Dear colleague,

A conductivity tensor fitted to your data can be tested against the second law before any device model is built on it. The six problems below derive that test, then the total entropy production of a steady heat path, and apply the total to a GaN transistor on its heat sink.

These premises hold throughout. The solid is rigid and at rest, at fixed strain, and in local equilibrium. In the conducting region no charge or matter flows and no heat is generated. T is the absolute temperature, u and s are energy and entropy per volume, and q is the heat flux. Repeated indices are summed, and Gᵢ = ∂ᵢT. Fourier's law reads qᵢ = −kᵢⱼGⱼ, where kᵢⱼ may depend on position and temperature but not on the gradient.

PROBLEM 1. The local entropy balance

Find the entropy flux and the entropy production rate per volume, σ.

Solution. Energy conservation gives

∂u/∂t = −∇·q.

At fixed strain and composition du = T ds, so

∂s/∂t = −(∇·q)/T.

The product rule states ∇·(q/T) = (∇·q)/T + q·∇(1/T). Solving it for (∇·q)/T and inserting the result gives

∂s/∂t = −∇·(q/T) + q·∇(1/T).

The first term on the right is the divergence of a flux and moves entropy from place to place. The entropy flux is therefore q/T, and the remaining term is the production:

σ = q·∇(1/T) = −q·∇T/T².

PROBLEM 2. Which part of the tensor produces entropy?

Insert Fourier's law and separate k into its symmetric and antisymmetric parts.

Solution. With qᵢ = −kᵢⱼGⱼ the two minus signs cancel:

σ = kᵢⱼGᵢGⱼ/T².

Write k = S + N, with Sᵢⱼ = (kᵢⱼ + kⱼᵢ)/2 and Nᵢⱼ = (kᵢⱼ − kⱼᵢ)/2. Exchanging the names of the summed indices gives NᵢⱼGᵢGⱼ = NⱼᵢGⱼGᵢ = −NᵢⱼGᵢGⱼ, so this sum is zero. Hence

σ = SᵢⱼGᵢGⱼ/T².

The local second law demands σ ≥ 0 for a gradient in any direction. Since T² > 0, this says that S is positive semidefinite. The antisymmetric part N drops out of σ, so this demand places no bound on it.

PROBLEM 3. Inequalities for the measured components

Turn the condition on S into inequalities, first for gradients in the 1–2 plane, then in three dimensions.

Solution. In the plane

σT² = S₁₁G₁² + 2S₁₂G₁G₂ + S₂₂G₂².

A gradient along axis 1 requires S₁₁ ≥ 0, and one along axis 2 requires S₂₂ ≥ 0. If S₁₁ > 0, complete the square:

σT² = S₁₁(G₁ + S₁₂G₂/S₁₁)² + (S₂₂ − S₁₂²/S₁₁)G₂².

The choice G₁ = −S₁₂G₂/S₁₁ removes the first term, so the second bracket must not be negative. Conversely, if it is not negative, both terms are nonnegative for every gradient.

If S₁₁ = 0, then σT² = 2S₁₂G₁G₂ + S₂₂G₂². At fixed G₂ ≠ 0 this is linear in G₁ and takes negative values unless S₁₂ = 0. Both cases are covered by

k₁₁ ≥ 0,   k₂₂ ≥ 0,   k₁₁k₂₂ ≥ ((k₁₂ + k₂₁)/2)².

The condition k₂₂ ≥ 0 has to be listed: with k₁₁ = k₁₂ = k₂₁ = 0 the other two hold even for negative k₂₂.

In three dimensions the principal-minor criterion for symmetric matrices applies. S is positive semidefinite if and only if its three diagonal elements, its three 2×2 principal minors and det S are all nonnegative. The last condition is independent of the others. A matrix with 1 on the diagonal and −1 everywhere else has 2×2 principal minors equal to zero, yet its determinant is −4, and G = (1, 1, 1) gives SᵢⱼGᵢGⱼ = −3.

PROBLEM 4. Testing a fitted tensor

For a model film, a made-up fit returns k₁₁ = 200, k₂₂ = 50, k₁₂ = 150 and k₂₁ = 60, all in W/(m K). Is the fit admissible?

Solution. Both diagonal elements are positive, and k₁₁k₂₂ exceeds k₁₂k₂₁, so the determinant of k itself is positive. The second law, however, tests S. Its off-diagonal element is

S₁₂ = (k₁₂ + k₂₁)/2 = 105 W/(m K),

while the inequality of Problem 3 allows a magnitude of at most

√(k₁₁k₂₂) = 100 W/(m K).

The fit is inadmissible. The completed square also supplies a gradient that exposes it: for G₁/G₂ = −S₁₂/S₁₁ = −0.525,

σT²/G₂² = S₂₂ − S₁₂²/S₁₁ = −5.12 W/(m K).

Because σ = −q·∇T/T², a negative σ means q·∇T > 0: for this gradient the fitted tensor sends heat toward higher temperature. If the diagonal elements are kept, the sum k₁₂ + k₂₁ must come down to 200 W/(m K) or less. The difference k₁₂ − k₂₁ does not enter the test.

The fitted tensor gives negative entropy production only for G₁/G₂ between −0.685 and −0.365, whereas the curve with k₁₂ + k₂₁ lowered to the limit touches zero without crossing it. Both curves show σT²/G₂² against the gradient ratio, with k₁₁ = 200 W/(m K) and k₂₂ = 50 W/(m K) held fixed.

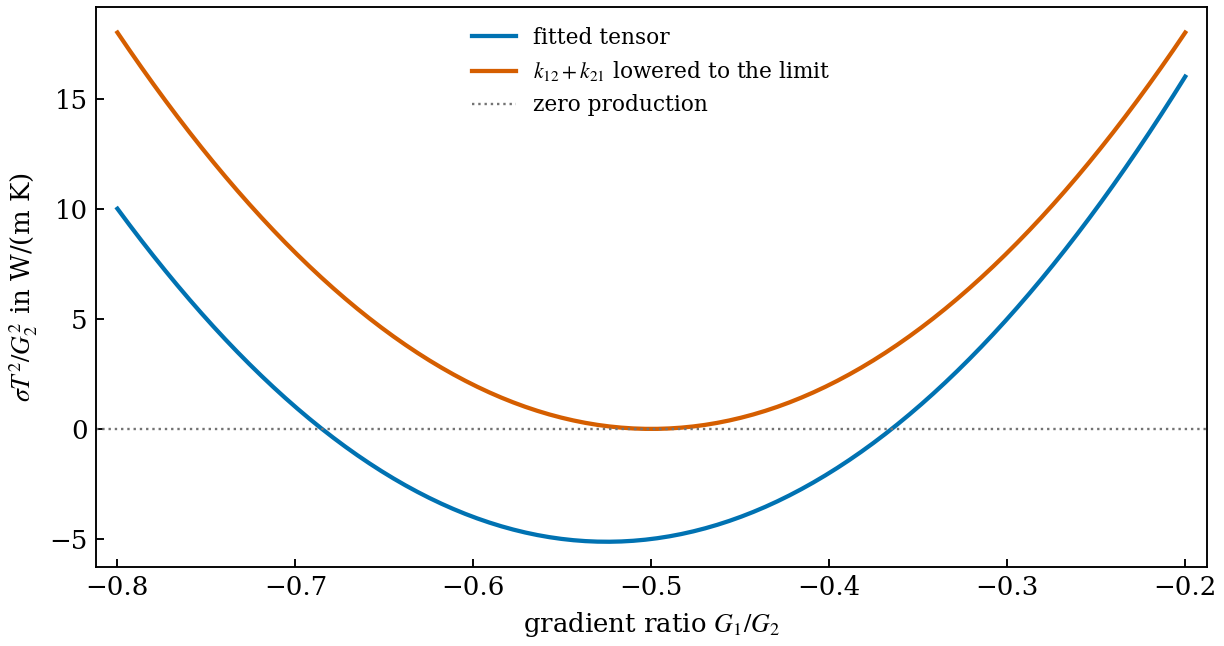

PROBLEM 5. The total for a steady rod

A rod of any shape has insulated sides and two isothermal end faces, at T_h and T_c < T_h. In the steady state the power P enters at the hot face and leaves at the cold one. Find the total entropy production Σ, the volume integral of σ.

Solution. In the steady state ∂s/∂t = 0, so the balance of Problem 1 becomes

σ = ∇·(q/T).

Integrate over the rod and apply the divergence theorem. The insulated sides contribute nothing, because q has no normal component there. The cold face contributes the outward flow P/T_c, and the hot face contributes −P/T_h. Therefore

Σ = P(1/T_c − 1/T_h).

The conductivity and the shape of the rod affect Σ through the relation they set between P and the end temperatures. Once P, T_h and T_c are known, neither is needed.

The same formula covers a thin contact across which the temperature jumps. In the steady state the contact stores neither energy nor entropy. It receives entropy at the rate P/T_hot side and releases it at the rate P/T_cold side, and the difference is produced inside it.

PROBLEM 6. From the GaN channel to the heat sink

A transistor dissipates P = 50 W on a GaN chip of area A = 1 mm² and thickness L = 0.1 mm. In the model, the channel is a uniform heat source on the top face, the sides and the top are insulated from the surroundings, and all heat flows straight down. The bottom face is joined to a heat sink at T_s = 300 K by a thin attach layer with an assumed conductance per area of H = 5 × 10⁶ W/(m² K). Find the temperatures, the total entropy production and the share of each part.

Solution. For GaN take the lattice thermal conductivity k = 210 W/(m K) at 300 K (compiled value, Toher 2017). The model uses it as a scalar that does not vary with temperature. Then kᵢⱼ = kδᵢⱼ with k > 0, and every inequality of Problem 3 is satisfied.

The heat flux is q = P/A = 5.00 × 10⁷ W/m². The bottom face of the chip is at

T₁ = T_s + P/(HA) = 310.0 K,

and the channel is at

T_ch = T₁ + PL/(kA) = 333.8 K.

Inside the GaN |∇T| = q/k, so the local production is

σ = k|∇T|²/T² = q²/(kT²).

It is 1.24 × 10⁸ W/(m³ K) at the bottom face and 1.07 × 10⁸ W/(m³ K) below the channel. The gradient is the same at both places, and the colder one produces more entropy.

Problem 5 gives the two contributions and their sum:

GaN chip:      P(1/T₁ − 1/T_ch) = 0.0115 W/K
Attach layer:  P(1/T_s − 1/T₁) = 0.00538 W/K
Total:         P(1/T_s − 1/T_ch) = 0.0169 W/K

The intermediate temperature T₁ cancels in the sum. The chip accounts for 68.2 per cent of the total and for 70.4 per cent of the temperature drop. Its share of the entropy is the smaller of the two because its part of the drop lies at higher temperature.

The total can also be read as lost work. A reversible engine that takes P at T_ch and rejects heat at T_s delivers a power W fixed by P/T_ch = (P − W)/T_s. Hence

W = P(1 − T_s/T_ch) = T_s Σ = 5.06 W.

Conduction from channel to sink forgoes this power. These temperatures and rates belong to the model, since they rest on the assumed H. If you measure P, T_ch and T_s on your own device under the same heat-flow premises, Σ = P(1/T_s − 1/T_ch) follows without H or k.